# Two expansions of the Dirac 1s radius

For one electron bound to a fixed point nucleus, the Dirac equation gives $\langle r\rangle=(2\gamma+1)a_0/(2Z)$, with $\gamma=\sqrt{1-\zeta^2}$, $\zeta=Z\alpha$ and Bohr radius $a_0$. Two series approximate $\gamma$:

- about $\zeta=0$ (black): $\sqrt{1-u}$ in powers of $u=\zeta^2$
- about $\zeta=1$ (grey): $\sqrt{2(1-\zeta)}\,\sqrt{1-w}$, with the second root in powers of $w=(1-\zeta)/2$

**1. With two terms each, which series serves better at $Z=80$?**

The one about $\zeta=1$. On the vertical line, the grey dashed curve lies below the black dashed one by a factor of about three.

**2. Can a third term in the black series reverse that verdict?**

Yes, but barely. At $Z=80$ black dotted lies below grey dashed. Follow both to the right: the advantage ends within a few units of $Z$.

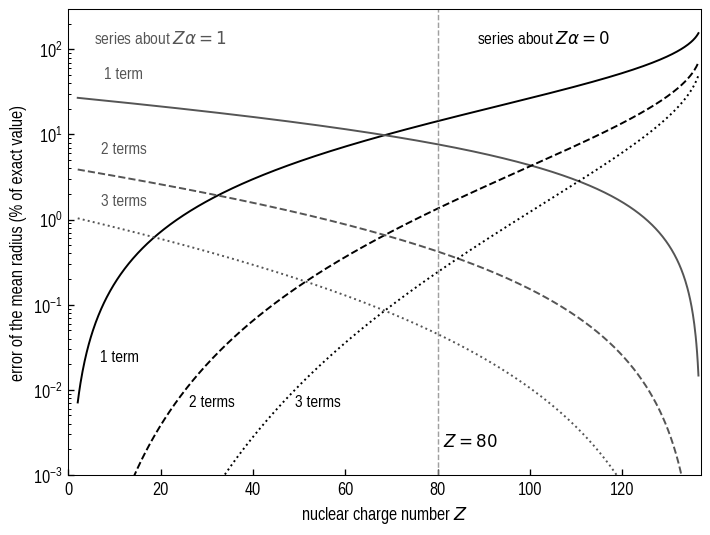

**3. Curves of the same line style, one black and one grey, cross at the same $Z$ for all three styles. Why?**

The expansion variables coincide when $\zeta^2=(1-\zeta)/2$, whose positive root is $\zeta=1/2$. There $u=w=1/4$ and the grey prefactor $\sqrt{2(1-\zeta)}$ equals 1. Both series then give the same number at every order. Adding terms to both lowers the crossing without moving it sideways.

**4. Which three-term formula would you choose for the whole range drawn?**

The grey one, if the worst error matters: compare the highest points of the two dotted curves. Its variable $w$ never exceeds $1/2$, and its prefactor carries the square-root zero of $\gamma$ at $\zeta=1$. The black variable $u$ runs up to that branch point. In the limit $\zeta\to1$, its polynomial gives $1-\tfrac12-\tfrac18=\tfrac38$ instead of 0, so $2\gamma+1$ becomes 1.75 instead of 1, an error of 75%. For light ions alone, black remains the choice, since its error vanishes as $Z\to0$ while the grey error is largest there.